# Solid conductance of a hard lid on a ground plate: the linear load law

## Quantities and conventions

I press a nickel-plated lid against a ground aluminium nitride plate and ask for the conductance of the solid spots alone. Here $h$ is the heat flow through the spots per nominal area, divided by the temperature difference $\Delta T$ between the two bodies far from a spot on the scale of its radius. $P$ is the load per nominal area.

The two bodies enter through

$$\frac{1}{E^*}=\frac{1-\nu_1^2}{E_1}+\frac{1-\nu_2^2}{E_2},\qquad k_s=\frac{2k_1k_2}{k_1+k_2}.$$

I put all the roughness on the plate and take the lid as a smooth plane. Summit heights $z$ are measured from the level where the exponential tail begins. Per nominal area, the number of summits between $z$ and $z+dz$ is

$$n(z)\,dz=\frac{N_0}{s}\,e^{-z/s}\,dz,\qquad z\ge 0,$$

so $N_0$ is the density of all summits in the tail. The undeformed lid plane sits at height $d\ge 0$. A summit with $z>d$ is in contact, with approach $\delta=z-d$. The claim is

$$\boxed{h=\frac{k_s P}{E^* s}}$$

## Route 1: add up Hertzian spots

**One spot, mechanics.** For a summit of radius $R$, Hertz gives the contact radius and the force

$$a=\sqrt{R\delta},\qquad f=\tfrac43E^*R^{1/2}\delta^{3/2}.$$

**One spot, heat.** An isothermal disc on an otherwise insulated half-space has the flux density $q(r)=Q/(2\pi a\sqrt{a^2-r^2})$, where $Q$ is the total heat flow. A surface point source $Q$ gives the temperature rise $Q/(2\pi k r)$. I evaluate the uniform disc temperature at the centre:

$$T=\int_0^a\frac{q(r)}{2\pi k r}\,2\pi r\,dr=\frac{Q}{2\pi ka}\int_0^a\frac{dr}{\sqrt{a^2-r^2}}=\frac{Q}{4ka}.$$

The two half-spaces are in series, so

$$\Delta T=\frac{Q}{4a}\left(\frac1{k_1}+\frac1{k_2}\right)=\frac{Q}{2k_sa},\qquad g=\frac{Q}{\Delta T}=2k_sa.$$

**All spots.** Forces add, and so do the conductances, since the spots share the same $\Delta T$. With $z=d+\delta$,

$$P=\frac{N_0}{s}e^{-d/s}\,\tfrac43E^*R^{1/2}\int_0^\infty\delta^{3/2}e^{-\delta/s}\,d\delta .$$

The integral is $\Gamma(5/2)\,s^{5/2}=\tfrac34\sqrt\pi\,s^{5/2}$, hence

$$P=\sqrt\pi\,N_0E^*R^{1/2}s^{3/2}e^{-d/s}.$$

Likewise, with $\Gamma(3/2)=\tfrac12\sqrt\pi$,

$$h=\frac{N_0}{s}e^{-d/s}\,2k_sR^{1/2}\int_0^\infty\delta^{1/2}e^{-\delta/s}\,d\delta=\sqrt\pi\,N_0k_sR^{1/2}s^{1/2}e^{-d/s}.$$

In the quotient $h/P$ the factors $N_0$, $R^{1/2}$ and $e^{-d/s}$ cancel. What remains is $k_s/(E^*s)$, which is the claim.

The number of loaded spots per area is $N_0e^{-d/s}$. It is proportional to $P$, while the mean conductance per spot, $\sqrt\pi\,k_s\sqrt{Rs}$, does not depend on $P$. The linear law therefore comes from the number of spots.

## Route 2: trade conductance for stiffness

Here I use neither the Hertz force law nor the disc formula.

**Heat equation on one spot.** Let the contact region be $A$, of any shape, with flux density $q$ through it. Superposing surface point sources in both bodies and requiring equal temperatures across $A$ gives

$$\frac{1}{\pi k_s}\int_A\frac{q(\mathbf r')}{|\mathbf r-\mathbf r'|}\,dA'=\Delta T,\qquad \mathbf r\in A.$$

The prefactor is $(1/k_1+1/k_2)/(2\pi)=1/(\pi k_s)$.

**Elastic equation on the same spot.** Boussinesq's normal surface displacement under a point force $F$ is $(1-\nu^2)F/(\pi Er)$. If $w(\mathbf r)$ is the initial gap measured from the summit's tip, contact requires

$$\frac1{\pi E^*}\int_A\frac{p(\mathbf r')}{|\mathbf r-\mathbf r'|}\,dA'=\delta-w(\mathbf r),\qquad \mathbf r\in A.$$

I differentiate with respect to $\delta$. The region $A$ grows, but $p$ vanishes at its edge, so the moving edge adds no term:

$$\frac1{\pi E^*}\int_A\frac{\partial p/\partial\delta}{|\mathbf r-\mathbf r'|}\,dA'=1,\qquad \mathbf r\in A.$$

The kernel $1/|\mathbf r-\mathbf r'|$ is positive definite, so each equation has at most one solution. Comparing them gives

$$\frac{1}{E^*}\frac{\partial p}{\partial\delta}=\frac{q}{k_s\Delta T}.$$

Integration over $A$ turns this into a relation between spot conductance and spot stiffness:

$$g(\delta)=\frac{k_s}{E^*}\,f'(\delta).$$

**All spots.** I now differentiate the total load $P(d)=\int_d^\infty n(z)f(z-d)\,dz$. Because $f(0)=0$, the lower limit contributes nothing, and

$$-\frac{dP}{dd}=\int_d^\infty n(z)f'(z-d)\,dz=\frac{E^*}{k_s}\,h .$$

**The exponential tail.** Substituting $z=d+\delta$ gives

$$P(d)=e^{-d/s}\,\frac{N_0}{s}\int_0^\infty e^{-\delta/s}f(\delta)\,d\delta .$$

The remaining integral does not contain $d$. Therefore $-dP/dd=P/s$, and

$$h=\frac{k_s}{E^*}\left(-\frac{dP}{dd}\right)=\frac{k_sP}{E^*s}.$$

**A check with another shape.** For conical summits of flank slope $m$, the elastic laws are $a=2\delta/(\pi m)$ and $f=2E^*\delta^2/(\pi m)$. Summing $2k_sa$ and $f$ over the tail gives

$$h=\frac{4N_0k_ss}{\pi m}e^{-d/s},\qquad P=\frac{4N_0E^*s^2}{\pi m}e^{-d/s},$$

and the quotient is again $k_s/(E^*s)$. The slope $m$ drops out as $R$ did.

## What each route assumes

**Both routes** assume:

- linear elastic, frictionless contact without adhesion, at small strain;
- half-spaces on the scale of a spot, with constant conductivities and steady heat flow;
- perfect thermal contact inside each spot and no heat flow across the gaps;
- spots that disturb neither each other's displacement nor each other's temperature;
- an exponential tail that holds for every loaded summit, so $d\ge0$.

**Route 1** also assumes paraboloidal summits of one radius $R$, through the Hertz laws and the circular spot.

**Route 2** replaces this by a weaker premise: the contact pressure vanishes at the edge, the contact grows with $\delta$, and the integral of $e^{-\delta/s}f(\delta)$ converges. If several summit shapes occur, each with the same $s$, the law holds for each class and hence for their sum.

In both routes, independence of $R$ and $N_0$ is meant at fixed $P$ and $s$. The separation $d$ does depend on them.

## Numbers for a model joint

I model the plating as a half-space of randomly oriented nickel crystals. The compiled room-temperature constants listed by D. N. Blaschke are $C_{11}$ = 248.1 GPa, $C_{12}$ = 154.9 GPa and $C_{44}$ = 124.2 GPa. From them I form

$$B=\frac{C_{11}+2C_{12}}{3},\quad G_V=\frac{C_{11}-C_{12}+3C_{44}}5,\quad G_R=\frac{5(C_{11}-C_{12})C_{44}}{4C_{44}+3(C_{11}-C_{12})}.$$

As the model's shear modulus I take Hill's mean $G=(G_V+G_R)/2$, which is 83.9 GPa. The lid's contact modulus is then

$$\frac{E_1}{1-\nu_1^2}=\frac{4G(3B+G)}{3B+4G},$$

or 241 GPa. The other inputs are assumed:

| Assumed parameter | Value |
|---|---|
| plate modulus $E_2$ | 300 GPa |
| plate Poisson ratio $\nu_2$ | 0.25 |
| lid conductivity $k_1$ | 80 W/(m K) |
| plate conductivity $k_2$ | 170 W/(m K) |
| decay length $s$ | 50 nm |
| summit radius $R$ | 0.2 mm |
| tail density $N_0$ | 2 × 10⁵ cm⁻² |
| elastic limit of mean spot pressure $p_c$ | 2.5 GPa |

These give $E^*$ = 137 GPa and $k_s$ = 109 W/(m K). At a given pressure of 0.5 MPa the model joint has

$$h=\frac{k_sP}{E^*s},$$

which is 7920 W/(m² K).

**Separation.** Solving the load equation of Route 1 for $d$ gives 252 nm. This is positive, so the loaded summits lie in the tail. Doubling the pressure doubles $h$ and lowers the lid by $s\ln2$, here 34.7 nm.

**Spot spacing.** The mean spot radius is $\tfrac12\sqrt{\pi Rs}$, and I take $(N_0e^{-d/s})^{-1/2}$ as the spacing. Their ratio is 0.010, which supports treating the spots as separate.

**Elastic limit.** The mean pressure on a Hertzian spot is $f/(\pi a^2)=(4E^*/3\pi)\sqrt{\delta/R}$. It reaches $p_c$ at

$$\delta_c=R\left(\frac{3\pi p_c}{4E^*}\right)^2.$$

In the elastic solution, summits with $\delta>\delta_c$ carry the load share

$$\frac{1}{\Gamma(5/2)}\int_{\delta_c/s}^\infty x^{3/2}e^{-x}\,dx,$$

which is 1.2 % here. The number for $h$ treats this share as elastic too.

The load share beyond the elastic limit rises with the decay length $s$, and at a given $s$ it is larger for summits of smaller radius. It is plotted against $s$ for three summit radii $R$, with $E^*$ = 137 GPa and $p_c$ = 2.5 GPa held fixed; the vertical line marks the decay length of the model joint. The pressure $P$ does not enter this share, so a lighter load does not reduce it.

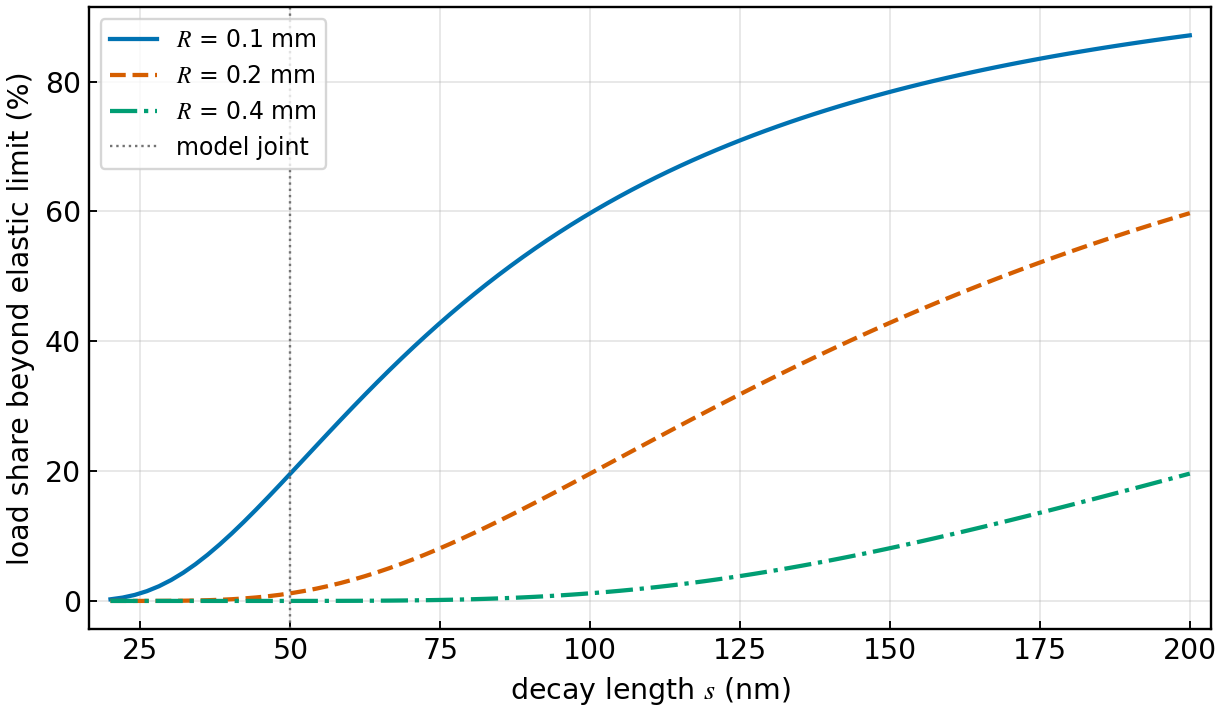

